# Convergence of the tight-binding–Poisson iteration

## Premises

A slab of area $S$ consists of $N$ atomic layers at $z_i=ia$, $i=1,\dots,N$. We use SI units with $e>0$. The unknowns are the electron potential energies $U_i=-e\phi_i$, where $\phi_i$ is the electrostatic potential averaged over layer $i$.

**Electrons.** The orbitals are orthonormal and each belongs to one layer, so the projectors $\Pi_i$ onto the layers add up to the identity. The potential shifts the on-site energies of a fixed tight-binding Hamiltonian $H_0$. The electrons are independent and have a fixed chemical potential $\mu$ and a temperature $T>0$. With $f$ the Fermi function and the trace including spin, the sheet densities are

$$
n_i(U)=\frac1S\,\mathrm{Tr}\,[\Pi_i f(H)],\qquad H=H_0+\sum_i U_i\Pi_i . \tag{1}
$$

**Dielectric.** All remaining polarisation is described by a smooth local relation $D(F)$ between displacement and field, with a positive differential relative permittivity $\kappa=\epsilon_0^{-1}\,dD/dF$. Bond $b$ joins layers $b$ and $b+1$. It carries the field $F_b=(U_{b+1}-U_b)/(ea)$ and the displacement $D_b=D(F_b)$. If layer $i$ holds a fixed charge $en_i^{\rm f}$ per area, Gauss's law gives the discrete Poisson equation

$$
P_i(U)\equiv\frac{D_{i-1}-D_i}{e}=n_i-n_i^{\rm f}. \tag{2}
$$

**Boundaries.** A back contact fixes $U_{N+1}$. At the front, either the potential energy $U_0$ or the displacement $D_0$ is fixed.

**Iteration.** A self-consistent solution $U^*$ of Eqs. (1) and (2) exists, and the starting guess lies near it. Given $U^{(k)}$, we compute the densities from Eq. (1), solve the nonlinear Eq. (2) at these densities for $U^{\rm out}$, and mix with a parameter $\alpha>0$:

$$
U^{(k+1)}=U^{(k)}+\alpha\,\bigl(U^{\rm out}-U^{(k)}\bigr). \tag{3}
$$

## The two response matrices

The error $u=U-U^*$ evolves according to the derivatives of Eqs. (1) and (2) at $U^*$.

A change $u$ alters $D_b/e$ by $c_b(u_{b+1}-u_b)$, where

$$
c_b=\frac{\epsilon_0\kappa_b}{e^2a}
$$

and $\kappa_b$ is the differential permittivity at the self-consistent field of bond $b$. The matrix $A_{ij}=\partial P_i/\partial U_j$ therefore acts as

$$
(Au)_i=c_{i-1}(u_i-u_{i-1})-c_i(u_{i+1}-u_i). \tag{4}
$$

The back contact sets $u_{N+1}=0$. A fixed front potential sets $u_0=0$, while a fixed front displacement removes the first term for $i=1$, which amounts to $c_0=0$. The matrix $A$ is symmetric. Multiplying Eq. (4) by $u_i$ and collecting the terms of each bond gives

$$
u^{\mathsf T}Au=\sum_{b=0}^{N}c_b\,(u_{b+1}-u_b)^2 . \tag{5}
$$

If this sum vanishes, then $u_1=\dots=u_{N+1}=0$, so $A$ is positive definite. Its inverse $v=A^{-1}$ is the Coulomb kernel of the slab. By the implicit function theorem, Eq. (2) has a unique solution near $U^*$ for densities near the self-consistent ones, and it changes by $v\,\delta n$.

For the electrons, let $H|r\rangle=E_r|r\rangle$ and $f_r=f(E_r)$. Varying the identity $[H,f(H)]=0$ and taking matrix elements gives $(E_r-E_s)\,\delta f_{rs}=(f_r-f_s)\,\delta H_{rs}$. Hence

$$
\delta f_{rs}=-p_{rs}\,\delta H_{rs},\qquad p_{rs}=-\frac{f_r-f_s}{E_r-E_s},
$$

with the limiting value $p_{rs}=-f'(E_r)$ for equal energies. Since $f$ decreases, $p_{rs}=p_{sr}>0$. Inserting $\delta H=\sum_j u_j\Pi_j$ in Eq. (1) gives $\delta n=\chi_0u$, where

$$
X_{ij}\equiv-(\chi_0)_{ij}=\frac1S\sum_{r,s}p_{rs}\,\langle s|\Pi_i|r\rangle\langle r|\Pi_j|s\rangle . \tag{6}
$$

Exchanging $r$ and $s$ shows that $X$ is real and symmetric. It is also positive semidefinite, because

$$
u^{\mathsf T}Xu=\frac1S\sum_{r,s}p_{rs}\,\bigl|\langle r|\delta H|s\rangle\bigr|^2\ge0 .
$$

## Convergence of linear mixing

An input error $u$ changes the densities by $\chi_0u$ and the output by $v\chi_0u$. To first order, Eq. (3) becomes

$$
u^{(k+1)}=(1-\alpha\hat\varepsilon)\,u^{(k)},\qquad \hat\varepsilon=1-v\chi_0=A^{-1}(A+X). \tag{7}
$$

The eigenvalues of the dielectric matrix $\hat\varepsilon$ solve $(A+X)u=\varepsilon Au$. Both matrices are symmetric and $A$ is positive definite. By the spectral theorem, the eigenvalues are real and the eigenvectors form a basis that is orthogonal in the scalar product $u^{\mathsf T}Au'$. The Rayleigh principle gives

$$
\varepsilon_{\max}=1+\max_{u\ne0}\frac{u^{\mathsf T}Xu}{u^{\mathsf T}Au},\qquad
\varepsilon_{\min}=1+\min_{u\ne0}\frac{u^{\mathsf T}Xu}{u^{\mathsf T}Au}\ge1 . \tag{8}
$$

Each eigencomponent of the error is multiplied by $1-\alpha\varepsilon$ in one step. In the norm $\|u\|=(u^{\mathsf T}Au)^{1/2}$, the largest factor by which a step can multiply the error is therefore

$$
\rho(\alpha)=\max_\varepsilon|1-\alpha\varepsilon|=\max\bigl(1-\alpha\varepsilon_{\min},\;\alpha\varepsilon_{\max}-1\bigr).
$$

The first entry is below 1 for every $\alpha>0$. The second is below 1, and the linearised iteration converges for every initial error, if and only if

$$
\boxed{\;0<\alpha<\frac{2}{\varepsilon_{\max}}\;} \tag{9}
$$

The map (3) is smooth, so the terms dropped from Eq. (7) are of order $\|u\|^2$. When $\rho<1$, they are smaller than $(1-\rho)\|u\|/2$ for small enough errors, and the nonlinear iteration converges too. When $\alpha>2/\varepsilon_{\max}$, the component belonging to $\varepsilon_{\max}$ grows with alternating sign, and $U^*$ is an unstable fixed point.

The first entry of $\rho(\alpha)$ falls with $\alpha$ and the second rises, so the minimum lies where they are equal. Solving $1-\alpha\varepsilon_{\min}=\alpha\varepsilon_{\max}-1$ gives

$$
\alpha_{\rm opt}=\frac{2}{\varepsilon_{\min}+\varepsilon_{\max}},\qquad
\rho_{\rm opt}=\frac{\varepsilon_{\max}-\varepsilon_{\min}}{\varepsilon_{\max}+\varepsilon_{\min}} . \tag{10}
$$

To reduce any linearised error to a fraction $\delta$ of its initial norm, we need $\rho_{\rm opt}^K\le\delta$. The number of steps must then satisfy

$$
K\ge\frac{\ln(1/\delta)}{\ln(1/\rho_{\rm opt})}=\frac{\ln(1/\delta)}{2\,\mathrm{artanh}(\varepsilon_{\min}/\varepsilon_{\max})}. \tag{11}
$$

For $\varepsilon_{\max}\gg\varepsilon_{\min}$ this bound approaches $(\varepsilon_{\max}/2\varepsilon_{\min})\ln(1/\delta)$.

The field dependence of the permittivity enters through Eq. (5). Lowering any $\kappa_b$ at fixed $X$ cannot increase the denominator in Eq. (8), so it cannot lower $\varepsilon_{\max}$ or widen the interval (9).

## Growth with the length of the region

Consider a uniform region in which every bond has the same $\kappa$, hence the same $c$, and the response is local, $X_{ij}=w\,\delta_{ij}$. Define

$$
k_s^2=\frac{w}{ca^2}=\frac{e^2w}{\epsilon_0\kappa a}.
$$

For slowly varying $u$, the linearised self-consistency condition $(A+X)u=0$ becomes $u''=k_s^2u$, so $k_s$ is the screening wavevector.

For a sine or cosine of wavevector $q$, we have $u_{i+1}+u_{i-1}=2u_i\cos qa$. Equation (4) then gives $Au=4c\sin^2(qa/2)\,u$, and

$$
\varepsilon(q)=1+\frac{(k_sa)^2}{4\sin^2(qa/2)}
=1+\frac{k_s^2}{q^2}+(k_sa)^2\left[\frac1{12}+O(q^2a^2)\right]. \tag{12}
$$

The largest eigenvalue belongs to the smallest wavevector that the boundaries allow.

With the potential fixed at both ends, $u_i=\sin qz_i$ must vanish at $L=(N+1)a$. Thus $q=m\pi/L$ with $m=1,\dots,N$. For $L\gg a$ the last term of Eq. (12) is smaller than $k_s^2/q^2$ by a factor of order $(a/L)^2$ at $m=1$, and

$$
\boxed{\;\varepsilon_{\max}\simeq1+\left(\frac{k_sL}{\pi}\right)^2\;} \tag{13}
$$

With the front displacement fixed, $c_0=0$ is equivalent to $u_0=u_1$. The modes are $u_i=\cos q(z_i-a/2)$, and the back contact requires $q=(m-\tfrac12)\pi/L$ with $L=(N+\tfrac12)a$. The smallest wavevector is halved, so

$$
\varepsilon_{\max}\simeq1+\left(\frac{2k_sL}{\pi}\right)^2 . \tag{14}
$$

Because $\sin x<x$ for $x>0$, Eqs. (13) and (14) lie below the lattice values given by Eq. (12).

In both cases the largest wavevector tends to $\pi/a$ as $N$ grows, and $\varepsilon_{\min}$ tends to the constant $1+(k_sa)^2/4$. For $k_sL\gg1$, the admissible mixing parameter therefore falls as $L^{-2}$, and the step count (11) grows as $L^2$.

## A Newton step with the local response

We return to general $c_b$ and $X$. Self-consistency means that the residual $R(U)=P(U)-n(U)+n^{\rm f}$ vanishes. Its Jacobian is $A+X$, which Newton's method would invert. We replace $X$ by the diagonal matrix $W$ of its row sums. Using $\sum_j\Pi_j=1$ in Eq. (6), these are

$$
w_i=\sum_jX_{ij}=-\frac1S\sum_r f'(E_r)\langle r|\Pi_i|r\rangle=\frac{\partial n_i}{\partial\mu}=\frac1e\frac{dn_i}{d\phi}>0 ,
$$

where $dn_i/d\phi$ refers to a uniform shift of the potential. With a damping factor $\beta$, and with $A$ and $W$ evaluated at the current iterate, the step is

$$
(A+W)\bigl(U^{(k+1)}-U^{(k)}\bigr)=-\beta R\bigl(U^{(k)}\bigr). \tag{15}
$$

This is a tridiagonal Poisson equation with a local screening term.

To first order $R=(A+X)u$. Since $R$ vanishes at $U^*$, the variation of $A+W$ contributes at second order. The eigencomponents of the error are thus multiplied by $1-\beta\lambda$, where

$$
(A+X)u=\lambda\,(A+W)u .
$$

Equations (9)–(11) carry over with $\lambda$ and $\beta$ in place of $\varepsilon$ and $\alpha$, in the norm defined by $A+W$. If the response is local, then $W=X$ and every $\lambda$ equals 1. The undamped step then removes the whole first-order error, whatever the length of the slab.

For a nonlocal response we must bound $W-X$. The definition of $w_i$ and the symmetry of $X$ give

$$
u^{\mathsf T}(W-X)u=\sum_{i<j}X_{ij}\,(u_j-u_i)^2 .
$$

Each difference $u_j-u_i$ is a sum of $j-i$ bond differences. By the Cauchy–Schwarz inequality,

$$
(u_j-u_i)^2\le(j-i)\sum_{b=i}^{j-1}(u_{b+1}-u_b)^2 .
$$

Collecting the terms of each bond and comparing with Eq. (5), we find

$$
\bigl|u^{\mathsf T}(W-X)u\bigr|\le\eta\;u^{\mathsf T}Au,\qquad
\eta=\max_{1\le b<N}\frac1{c_b}\sum_{i\le b<j}(j-i)\,|X_{ij}| . \tag{16}
$$

Because $W$ is positive, Eq. (16) implies $u^{\mathsf T}(A+X)u\le(1+\eta)\,u^{\mathsf T}(A+W)u$. Because $X$ is positive semidefinite, the same inequality holds with $X$ and $W$ exchanged. The Rayleigh principle then yields

$$
\boxed{\;\frac1{1+\eta}\le\lambda\le1+\eta\;} \tag{17}
$$

Now assume that $|X_{ij}|\le C\gamma^{|i-j|}$ with $0<\gamma<1$, and that $c_b\ge c_{\min}>0$, where $C$, $\gamma$ and $c_{\min}$ do not depend on $N$. At most $\ell$ pairs of layers with separation $\ell$ straddle a given bond, so

$$
\eta\le\frac{C}{c_{\min}}\sum_{\ell=1}^{\infty}\ell^2\gamma^\ell=\frac{C}{c_{\min}}\,\frac{\gamma(1+\gamma)}{(1-\gamma)^3}.
$$

This bound does not contain $L$. If $\eta<1$, every $\lambda$ lies between 0 and 2 and the undamped step converges. For any $\eta$, the ratio $\lambda_{\max}/\lambda_{\min}$ is at most $(1+\eta)^2$. With optimal damping, the step count is therefore bounded independently of the length.

## Illustration: a LaAlO₃/SrTiO₃ slab

We model the SrTiO₃ side of the interface by $N=24$ layers at 300 K. The LaAlO₃ is represented by the fixed displacement $D_0$ that it imposes at the front. The compiled room-temperature values for SrTiO₃ are the lattice constant $a$ = 3.905 Å (Zhang 2017) and the static dielectric constant $\kappa_0$ = 310 (Hong 2013). The other parameters are assumed, and the results are those of the model.

Each layer is assumed to have one orbital per cell on a square lattice, with an assumed in-plane hopping $t$ = 0.25 eV and no hopping between layers. We take the band in its parabolic form $U_i+ta^2k_\parallel^2$, whose density of states per area, including spin, is $g=1/(2\pi ta^2)$. Setting $\mu=0$ and integrating over the band gives

$$
n_i=gk_BT\ln\bigl(1+e^{-U_i/k_BT}\bigr),\qquad X_{ij}=g\,f(U_i)\,\delta_{ij}.
$$

The back contact holds $U_{N+1}=0$. An assumed donor density $n^{\rm f}=gk_BT\ln2$ = 7.48 × 10¹² cm⁻² in each layer makes a layer with $U_i=0$ neutral. Such a layer has $w=g/2$, and with $\kappa=\kappa_0$ its screening length is $1/k_s$ = 1.79 nm.

The assumed dielectric law and its differential permittivity are

$$
F=\frac{D}{\epsilon_0\kappa_0}\left(1+\frac{D^2}{D_s^2}\right),\qquad
\kappa=\frac{\kappa_0}{1+3D^2/D_s^2},
$$

with an assumed scale $D_s/e$ = 1.5 × 10¹⁴ cm⁻².

We choose the interface charge so that the displacement at the back contact is $D_N/e$ = 10¹² cm⁻². The self-consistent solution then follows layer by layer from the back, through

$$
U_b=U_{b+1}-eaF(D_b),\qquad D_{b-1}=D_b+e\,(n_b-n^{\rm f}).
$$

Starting from $D_N>0$, this recursion makes every $U_b$ negative and every $D_b$ positive. It ends at $D_0/e$ = 2.19 × 10¹⁴ cm⁻², with a well depth $-U_1$ = 187 meV. The permittivity of the first bond is reduced to $\kappa_1$ = 78.8.

To vary the length at a fixed interface state, we move the back contact to layer 7 or 13 and hold it at the potential that this layer has in the solution. The equations of the remaining layers are unchanged, and $A$ and $X$ reduce to their leading blocks. Diagonalisation gives the table below. The fourth column keeps $X$ but sets every $\kappa_b$ to $\kappa_0$, and $K$ is the smallest integer that satisfies Eq. (11) for $\delta$ = 10⁻⁶.

| $N$ | $L$ (nm) | Eq. (14) | $\varepsilon_{\max}$ with $\kappa_0$ | $\varepsilon_{\max}$ | $2/\varepsilon_{\max}$ | $\alpha_{\rm opt}$ | $\rho_{\rm opt}$ | $K$ |
|---|---|---|---|---|---|---|---|---|
| 6 | 2.54 | 1.81 | 2.58 | 3.37 | 0.594 | 0.455 | 0.531 | 22 |
| 12 | 4.88 | 4.01 | 6.37 | 7.06 | 0.283 | 0.248 | 0.748 | 48 |
| 24 | 9.57 | 12.6 | 18.8 | 19.3 | 0.104 | 0.0987 | 0.900 | 132 |

Since $w_i>g/2$ and $\kappa_b<\kappa_0$, Eq. (8) makes the uniform estimate (14) a lower bound. The accumulated electrons raise $\varepsilon_{\max}$ to the value in the fourth column. The field dependence of the permittivity raises it further, by 30 % for 6 layers and by 2.5 % for 24 layers. The mixing parameter that is optimal for 6 layers violates condition (9) in both thicker slabs.

The range of convergence, $\rho<1$, narrows as the slab grows in the plot of the error factor $\rho(\alpha)$, drawn for the three slabs with the same interface state at 300 K and the field-dependent permittivity. The curves nearly coincide on the falling branch $1-\alpha\varepsilon_{\min}$, but each turns upward at its own $\alpha_{\rm opt}$ and crosses 1 at $2/\varepsilon_{\max}$. The earlier turn raises the minimum from 0.531 for 6 layers to 0.900 for 24 layers.

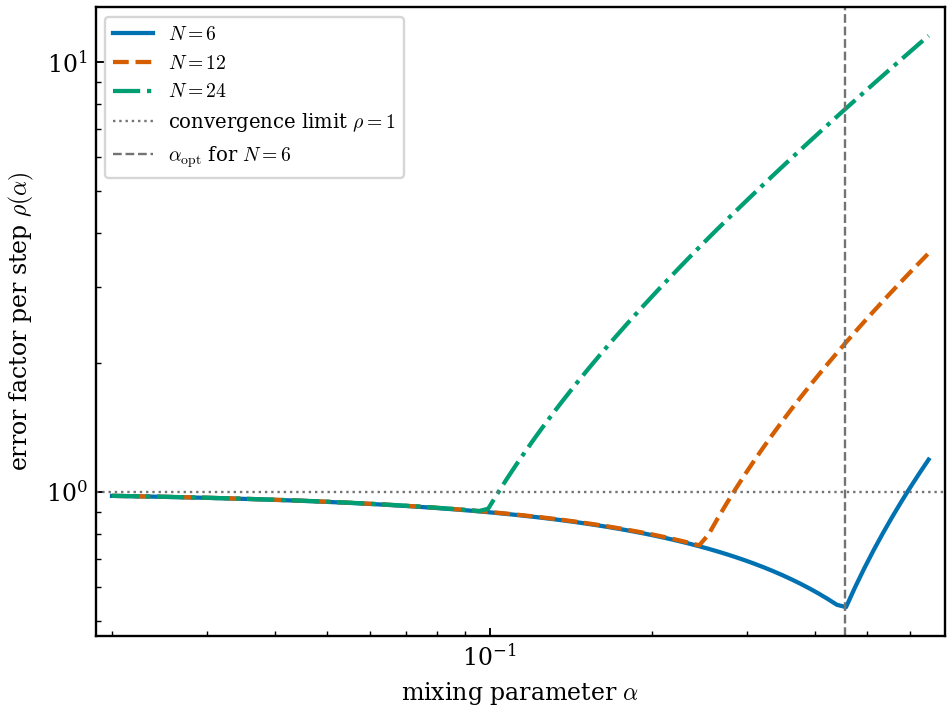

The response of this model is local, so the undamped step (15) leaves no first-order error. In the 24-layer slab, a starting guess that lies 1 meV above $U^*$ in every layer has a root-mean-square error of 0.0056 meV after one step. An offset of 0.1 meV leaves 5.3 × 10⁻⁵ meV. A tenfold smaller initial error thus leaves a remainder about a hundred times smaller, whereas optimal linear mixing multiplies the magnitude of its slowest error components by 0.900 per step.